# Why does a uniform chain feel forces at an energy-based atomistic-continuum seam?

**Question**

I am setting up a one-dimensional test for an atomistic-continuum model of a metal line. The atoms interact with their first and second neighbours. I give atoms $i\le 0$ the atomistic site energy and atoms $i\ge 1$ the local Cauchy-Born site energy, and I add these into one total energy.

In a uniformly spaced chain the two site energies are equal, and each model on its own gives zero force on every atom. Why, then, is the uniform chain not an equilibrium of the coupled energy? I would like to see these "ghost forces" derived with all signs and factors. How far do they move the atoms in, say, an aluminium chain with a Morse potential?

---

**Answer**

The two site energies have the same value in the uniform state, but they have different derivatives with respect to the individual spacings, and forces are derivatives. For spacing $F$ and second-neighbour potential $v_2$, the mismatch leaves the forces

$$
(f_{-1},f_0,f_1,f_2)=\left(-\tfrac12,+\tfrac12,+\tfrac12,-\tfrac12\right)v_2'(2F)
$$

on the four atoms around the seam, and zero force on the others. I derive this first, then find the displacements it causes and a change of the energy that removes it, and finally put in numbers.

## 1. Premises and conventions

**Geometry.** Identical atoms, labelled by the integers $i$, lie on a line at positions $y_i$ that increase with $i$. The problem is static, with no thermal motion. The spacing to the left of atom $i$ is

$$
r_i=y_i-y_{i-1}.
$$

The uniform state is $y_i=iF$, so that every $r_i$ equals the length $F$.

**Interactions.** First neighbours at distance $r$ have the pair energy $v_1(r)$, and second neighbours at distance $r$ have the pair energy $v_2(r)$. More distant atoms do not interact. Both functions are twice continuously differentiable. A prime is the derivative with respect to the whole argument, so $v_2'(2F)$ is the slope of $v_2$ at the distance $2F$. I abbreviate

$$
g=v_2'(2F).
$$

A positive $g$ means that second neighbours attract.

**Atomistic site energy.** Each atom owns half of each of its four bonds:

$$
E_i^{\rm a}=\tfrac12\left[v_1(r_i)+v_1(r_{i+1})+v_2(r_{i-1}+r_i)+v_2(r_{i+1}+r_{i+2})\right].\tag{1}
$$

**Cauchy-Born site energy.** A uniform chain of spacing $r$ has one first-neighbour bond of length $r$ and one second-neighbour bond of length $2r$ per atom. Its energy per atom is therefore

$$
W(r)=v_1(r)+v_2(2r).
$$

The local Cauchy-Born rule assigns this energy to each spacing, as if the whole chain had that spacing. Each atom owns half of the two spacings next to it:

$$
E_i^{\rm c}=\tfrac12\left[W(r_i)+W(r_{i+1})\right].\tag{2}
$$

**Coupling.** The total energy is

$$
E=\sum_{i\le0}E_i^{\rm a}+\sum_{i\ge1}E_i^{\rm c}.\tag{3}
$$

Every atom on both sides keeps its own coordinate, so no coarsening of a mesh enters.

**Forces.** The force on atom $i$ is $f_i=-\partial E/\partial y_i$, counted positive towards increasing $i$. The chain is infinite, but each coordinate occurs in finitely many terms, so each derivative is a finite sum.

It is convenient to regard the energy as a function of the spacings and to define the tension in spacing $i$ as $T_i=\partial E/\partial r_i$. The coordinate $y_i$ enters $r_i$ with a plus sign and $r_{i+1}$ with a minus sign. The chain rule then gives

$$
f_i=T_{i+1}-T_i.\tag{4}
$$

Thus the atoms are free of force precisely when the tension is the same in every spacing.

## 2. Each model alone is in equilibrium

If all sites are atomistic, each bond receives one half from each of its ends. The sum of (1) is then $\sum_i[v_1(r_i)+v_2(r_i+r_{i+1})]$. A given spacing is spanned by one first-neighbour bond and two second-neighbour bonds, so

$$
T_i^{\rm a}=v_1'(r_i)+v_2'(r_{i-1}+r_i)+v_2'(r_i+r_{i+1}).
$$

If all sites are of Cauchy-Born type, the sum of (2) is $\sum_iW(r_i)$, and

$$
T_i^{\rm c}=W'(r_i)=v_1'(r_i)+2v_2'(2r_i).
$$

The factor 2 comes from differentiating the argument $2r_i$. In the uniform state both tensions take the value

$$
P=W'(F)=v_1'(F)+2g,\tag{5}
$$

which does not depend on $i$. By (4), neither model puts a force on any atom. Equations (1) and (2) also give $E_i^{\rm a}=E_i^{\rm c}=W(F)$, so the coupled model has the correct energy at every site of the uniform chain. Any force that (3) produces in this state is therefore made by the coupling, and that is the meaning of "ghost force".

## 3. Collecting the coupled energy term by term

There are three kinds of term in (3).

**First-neighbour terms.** The term $v_1(r_i)$ receives one half from atom $i-1$ and one half from atom $i$. This holds for either kind of site, because (1) and (2) contain $v_1$ in the same way. Every such term has weight 1.

**True second-neighbour bonds.** The term $v_2(r_i+r_{i+1})$ joins atoms $i-1$ and $i+1$, and it receives one half from each end that is atomistic. For $i\le-1$ both ends are atomistic and the weight is 1. The bond from atom $-1$ to atom 1 and the bond from atom 0 to atom 2 each have one atomistic end, so their weight is $\tfrac12$. For $i\ge2$ neither end is atomistic and the weight is 0.

**Cauchy-Born substitutes.** The term $v_2(2r_i)$ receives one half from each of the atoms $i-1$ and $i$ that is a Cauchy-Born site. Its weight is 0 for $i\le0$, $\tfrac12$ for $i=1$, and 1 for $i\ge2$.

Adding the three kinds gives

$$
\begin{aligned}
E={}&\sum_i v_1(r_i)+\sum_{i\le-1}v_2(r_i+r_{i+1})+\sum_{i\ge2}v_2(2r_i)\\
&+\tfrac12v_2(r_0+r_1)+\tfrac12v_2(r_1+r_2)+\tfrac12v_2(2r_1).
\end{aligned}\tag{6}
$$

This is a rearrangement of (3), valid for arbitrary spacings.

## 4. Tensions and ghost forces

Differentiate (6) with respect to each spacing:

$$
\begin{aligned}
T_i&=T_i^{\rm a}\qquad(i\le-1),\\
T_0&=v_1'(r_0)+v_2'(r_{-1}+r_0)+\tfrac12v_2'(r_0+r_1),\\
T_1&=v_1'(r_1)+\tfrac12v_2'(r_0+r_1)+\tfrac12v_2'(r_1+r_2)+v_2'(2r_1),\\
T_2&=v_1'(r_2)+\tfrac12v_2'(r_1+r_2)+2v_2'(2r_2),\\
T_i&=T_i^{\rm c}\qquad(i\ge3).
\end{aligned}\tag{7}
$$

In the uniform state every argument of $v_2'$ is $2F$. The coefficients of $g$ in the five lines are then $2,\ \tfrac32,\ 2,\ \tfrac52,\ 2$. Comparison with (5) gives

$$
T_0=P-\tfrac12g,\qquad T_2=P+\tfrac12g,\qquad T_i=P\quad(i\ne0,2).\tag{8}
$$

Spacing 0 lacks the pull of half a second-neighbour bond, and spacing 2 carries half a bond too many. Now apply (4):

$$
\begin{aligned}
f_{-1}&=T_0-T_{-1}=-\tfrac12g,\\
f_0&=T_1-T_0=+\tfrac12g,\\
f_1&=T_2-T_1=+\tfrac12g,\\
f_2&=T_3-T_2=-\tfrac12g.
\end{aligned}
$$

Every other atom lies between two spacings of tension $P$. The result is

$$
\boxed{(f_{-1},f_0,f_1,f_2)=\left(-\tfrac12,+\tfrac12,+\tfrac12,-\tfrac12\right)v_2'(2F)}\tag{9}
$$

with $f_i=0$ elsewhere. It holds for any spacing $F$ and any pair potentials that meet the premises of section 1.

The same result can be read from (6) as a balance of pulls. A full second-neighbour bond pulls its two ends together with force $g$, and a half bond with $g/2$. A full Cauchy-Born substitute pulls the two ends of its spacing together with $2g$, and the half substitute with $g$. The first-neighbour pulls cancel on every atom, which leaves:

| Atom | Pull to the left | Pull to the right | Net force |
|---|---|---|---|
| $-1$ | $g$ | $g/2$ | $-g/2$ |
| $0$ | $g$ | $g/2+g$ | $+g/2$ |
| $1$ | $g/2+g$ | $2g$ | $+g/2$ |
| $2$ | $g/2+2g$ | $2g$ | $-g/2$ |

Atom $-1$ shows the mechanism most simply. Its own site energy is the correct atomistic one. However, half of the force in its bond to atom 1 has to come from the site energy of atom 1, and that Cauchy-Born energy does not contain $y_{-1}$.

The potential $v_1$ has dropped out of (9), so a chain with first-neighbour interactions alone has no ghost forces at this seam.

## 5. Why equal energies are not enough

Displace finitely many atoms by small amounts $w_i$. The spacings change by $u_i=w_i-w_{i-1}$. To first order, the site energies (1) and (2) change by

$$
\begin{aligned}
\delta E_i^{\rm a}&=\tfrac12v_1'(F)(u_i+u_{i+1})+\tfrac12g\,(u_{i-1}+u_i+u_{i+1}+u_{i+2}),\\
\delta E_i^{\rm c}&=\tfrac12v_1'(F)(u_i+u_{i+1})+g\,(u_i+u_{i+1}).
\end{aligned}
$$

The two agree when the four $u$'s are equal, which is the situation the Cauchy-Born rule is built from. For a general displacement their difference is

$$
\delta E_i^{\rm c}-\delta E_i^{\rm a}=\tfrac12g\,(-u_{i-1}+u_i+u_{i+1}-u_{i+2})=J_i-J_{i+1},
$$

where

$$
J_i=\tfrac12g\,(u_{i+1}-u_{i-1}).
$$

Summed over the whole chain, these differences cancel in pairs. This is why the two pure models agree on the forces in the uniform state. In (3), however, the replacement is made on the half-line $i\ge1$, and the telescoping sum leaves the boundary term $J_1$. The fully atomistic chain is in equilibrium and has no first-order energy change, so

$$
\delta E=J_1=\tfrac12g\,(u_2-u_0)=\tfrac12g\,(w_{-1}-w_0-w_1+w_2).\tag{10}
$$

Since $\delta E=-\sum_if_iw_i$, the coefficients in (10) reproduce (9) by a second route.

The right side of (10) vanishes if the four displacements are equal, and also if they are proportional to $i$. Equivalently,

$$
\sum_if_i=0,\qquad\sum_i i\,f_i=0.
$$

A check of the total force, or of the energy under a homogeneous stretch, therefore cannot detect the ghost forces. They show up in the force on each atom, or in the tension in each spacing.

## 6. How far the atoms move

Let the chain relax while its remote ends carry the tension $P$ of (5). By (4), equilibrium requires $T_i=P$ for every $i$. Write $r_i=F+u_i$ and define the stiffnesses

$$
k_1=v_1''(F),\qquad k_2=v_2''(2F).
$$

This section adds two premises. The energy is expanded to second order in the $u_i$ (the harmonic approximation), and the stiffnesses satisfy $-k_1/5<k_2<0$.

Expanding (7) to first order and using (8) turns $T_i=P$ into

$$
\begin{aligned}
k_2u_{i-1}+(k_1+2k_2)u_i+k_2u_{i+1}&=0\qquad(i\le-1),\\
k_2u_{-1}+\left(k_1+\tfrac32k_2\right)u_0+\tfrac12k_2u_1&=+\tfrac12g,\\
\tfrac12k_2u_0+(k_1+3k_2)u_1+\tfrac12k_2u_2&=0,\\
\tfrac12k_2u_1+\left(k_1+\tfrac92k_2\right)u_2&=-\tfrac12g,\\
(k_1+4k_2)u_i&=0\qquad(i\ge3).
\end{aligned}\tag{11}
$$

Call the symmetric matrix of this system $K$. In each row, subtract the magnitudes of the off-diagonal entries from the diagonal entry. The remainder is $k_1+3k_2$ in the row of $u_0$, $k_1+5k_2$ in the row of $u_2$, and $k_1+4k_2$ in all other rows. All three are positive by the premise on the stiffnesses. A symmetric matrix with this diagonal dominance is positive definite, so the solution that decays away from the seam is unique and is a stable minimum.

**Continuum side.** The last line of (11) gives $u_i=0$ for $i\ge3$.

**Atomistic side.** The first line is a linear recurrence with constant coefficients. Inserting $u_i=u_0\lambda^{-i}$ for $i\le0$ gives

$$
k_2\lambda^2+(k_1+2k_2)\lambda+k_2=0.
$$

The two roots are real and positive, and their product is 1. Decay towards $i\to-\infty$ selects the smaller one,

$$
\lambda=\frac{-2k_2}{k_1+2k_2+\sqrt{k_1(k_1+4k_2)}},\qquad0<\lambda<1.\tag{12}
$$

**Seam.** With $u_{-1}=\lambda u_0$, three equations remain:

$$
Au_0+bu_1=\tfrac12g,\qquad bu_0+Bu_1+bu_2=0,\qquad bu_1+Cu_2=-\tfrac12g,
$$

where

$$
A=k_1+\left(\tfrac32+\lambda\right)k_2,\quad B=k_1+3k_2,\quad C=k_1+\tfrac92k_2,\quad b=\tfrac12k_2.
$$

The first equation gives $u_0=(g/2-bu_1)/A$, and the third gives $u_2=-(g/2+bu_1)/C$. Inserting both into the second leaves

$$
\left(B-\frac{b^2}{A}-\frac{b^2}{C}\right)u_1=-\frac{bg}{2}\left(\frac1A-\frac1C\right).
$$

Define $\Delta=ABC-b^2(A+C)$. This is the determinant of the three equations, and it is positive because they too are diagonally dominant. Solving for $u_1$ and substituting back gives

$$
u_0=\frac g2\,\frac{BC-2b^2}{\Delta},\qquad
u_1=-\frac g2\,\frac{b\,(C-A)}{\Delta},\qquad
u_2=-\frac g2\,\frac{AB-2b^2}{\Delta}.\tag{13}
$$

In the limit $k_2/k_1\to0$ at fixed $g$, these reduce to $u_0=g/(2k_1)$, $u_1=0$ and $u_2=-g/(2k_1)$. For $g>0$, the spacing that lacked tension stretches and the spacing with excess tension contracts.

The change in the length of the chain is the sum of all the $u_i$. The atomistic side contributes a geometric series, so

$$
\delta L=\frac{u_0}{1-\lambda}+u_1+u_2.\tag{14}
$$

The potential energy including the end loads is $G=E-P\sum_ir_i$. Measured from the uniform state, it is

$$
\delta G=\tfrac12g\,(u_2-u_0)+\tfrac12\sum_{i,j}K_{ij}u_iu_j.
$$

Multiplying each line of (11) by its own $u_i$ and adding shows that the double sum equals $\tfrac12g(u_0-u_2)$ at equilibrium. Hence

$$
\delta G=-\tfrac14g\,(u_0-u_2).\tag{15}
$$

These results were obtained with an infinitely long atomistic region and with a continuum resolved down to single spacings. The spurious strains $u_0/F$ and $u_2/F$ therefore survive both an enlarged atomistic region and a fully refined continuum. Moving the seam away from a site of interest does help: on the atomistic side the error falls by the factor $\lambda$ with each spacing.

## 7. Removing the forces

Equation (10) shows what a correction must do: its first-order change has to be $-J_1$. Take

$$
\tilde E=E+\tfrac12v_2(r_0+r_1)-\tfrac12v_2(r_1+r_2).
$$

The added pair of terms is zero in every uniform state. Its first-order change is $\tfrac12g(u_0+u_1)-\tfrac12g(u_1+u_2)=-J_1$, as required. Combining it with (6) and regrouping gives

$$
\tilde E=\sum_iv_1(r_i)+\sum_{j\le0}v_2(r_j+r_{j+1})+\sum_{j\ge1}\tfrac12\left[v_2(2r_j)+v_2(2r_{j+1})\right].\tag{16}
$$

In (16) the choice between the two descriptions is made bond by bond. Each second-neighbour bond is either kept whole or replaced whole by the mean of two Cauchy-Born terms. In the uniform state either form contributes $g$ to the tension of each of the two spacings it spans. Every spacing then has the tension $v_1'(F)+2g=P$, and by (4) the forces vanish for every $F$.

## 8. Numbers for a model aluminium chain

Use one Morse function for both interactions, $v_1=v_2=\phi$, with

$$
\begin{aligned}
\phi(r)&=D\left[e^{-2a(r-r_e)}-2e^{-a(r-r_e)}\right],\\
\phi'(r)&=2aD\left[e^{-a(r-r_e)}-e^{-2a(r-r_e)}\right],\\
\phi''(r)&=2a^2D\left[2e^{-2a(r-r_e)}-e^{-a(r-r_e)}\right].
\end{aligned}
$$

The assumed parameters are a well depth $D$ = 0.3 eV, an inverse range $a$ = 1.2 Å⁻¹ and a pair equilibrium distance $r_e$ = 3.0 Å. They are round values that define a model aluminium chain, and the results below belong to that model.

Take the chain unloaded, $P=0$. By (5), its spacing solves

$$
\phi'(F)+2\phi'(2F)=0.
$$

The root that minimises $W$ is $F$ = 2.955 Å. This is less than $r_e$, while $2F$ exceeds $r_e$. The first neighbours therefore repel and the second neighbours attract, with

$$
\phi'(F)=-2g.
$$

Zero load thus does not mean zero ghost force. Here $g$ = 21.3 meV/Å, and each ghost force has the magnitude $g/2$, a quarter of the force in a first-neighbour bond.

The stiffnesses are $k_1$ = 1.01 eV/Å² and $k_2$ = −0.0247 eV/Å². Their ratio $k_2/k_1$ = −0.0244 lies in the range required in section 6, and (12) gives $\lambda$ = 0.0256. Equation (9) gives the forces in the uniform state, and (13) with $u_{-1}=\lambda u_0$ gives the changes of spacing after harmonic relaxation:

| $i$ | Ghost force on atom $i$ (meV/Å) | Change $u_i$ of the spacing to its left (Å) |
|---|---|---|
| $-1$ | −10.6 | 2.79 × 10⁻⁴ |
| $0$ | 10.6 | 0.0109 |
| $1$ | 10.6 | −1.17 × 10⁻⁵ |
| $2$ | −10.6 | −0.0118 |

The spacing between atoms 0 and 1 changes by less than a hundredth as much as the spacings on either side of it. These two atoms therefore move to the right almost as a unit. With the continuum side held in place, atom 1 moves by $-u_2$ = 0.0118 Å.

In the harmonic approximation, by (14) the length of the whole chain changes by less than a tenth of that local displacement, and by (15) the relaxation lowers the energy by 0.120 meV. The chain carries no load, yet the seam leaves a strain of 0.368 % between atoms $-1$ and 0 and a strain of −0.398 % between atoms 1 and 2.

Which atoms does the seam actually move? The plot shows the displacements $w_i$ in the unloaded Morse chain after harmonic relaxation, with the continuum side ($i\ge2$) held in place and the atoms joined by segments of slope $u_i$. Atoms 0 and 1 both shift to the right by about 0.012 Å, while the atoms further left stay much closer to their uniform positions and quickly approach the common shift $-\delta L$ = 6.1 × 10⁻⁴ Å.

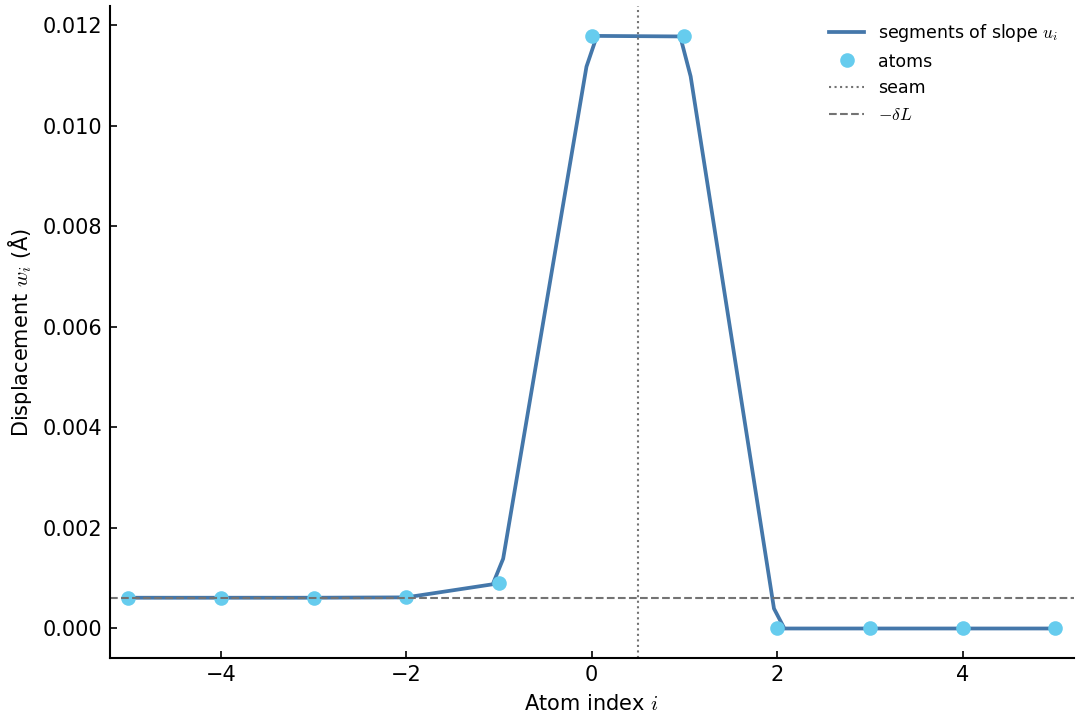

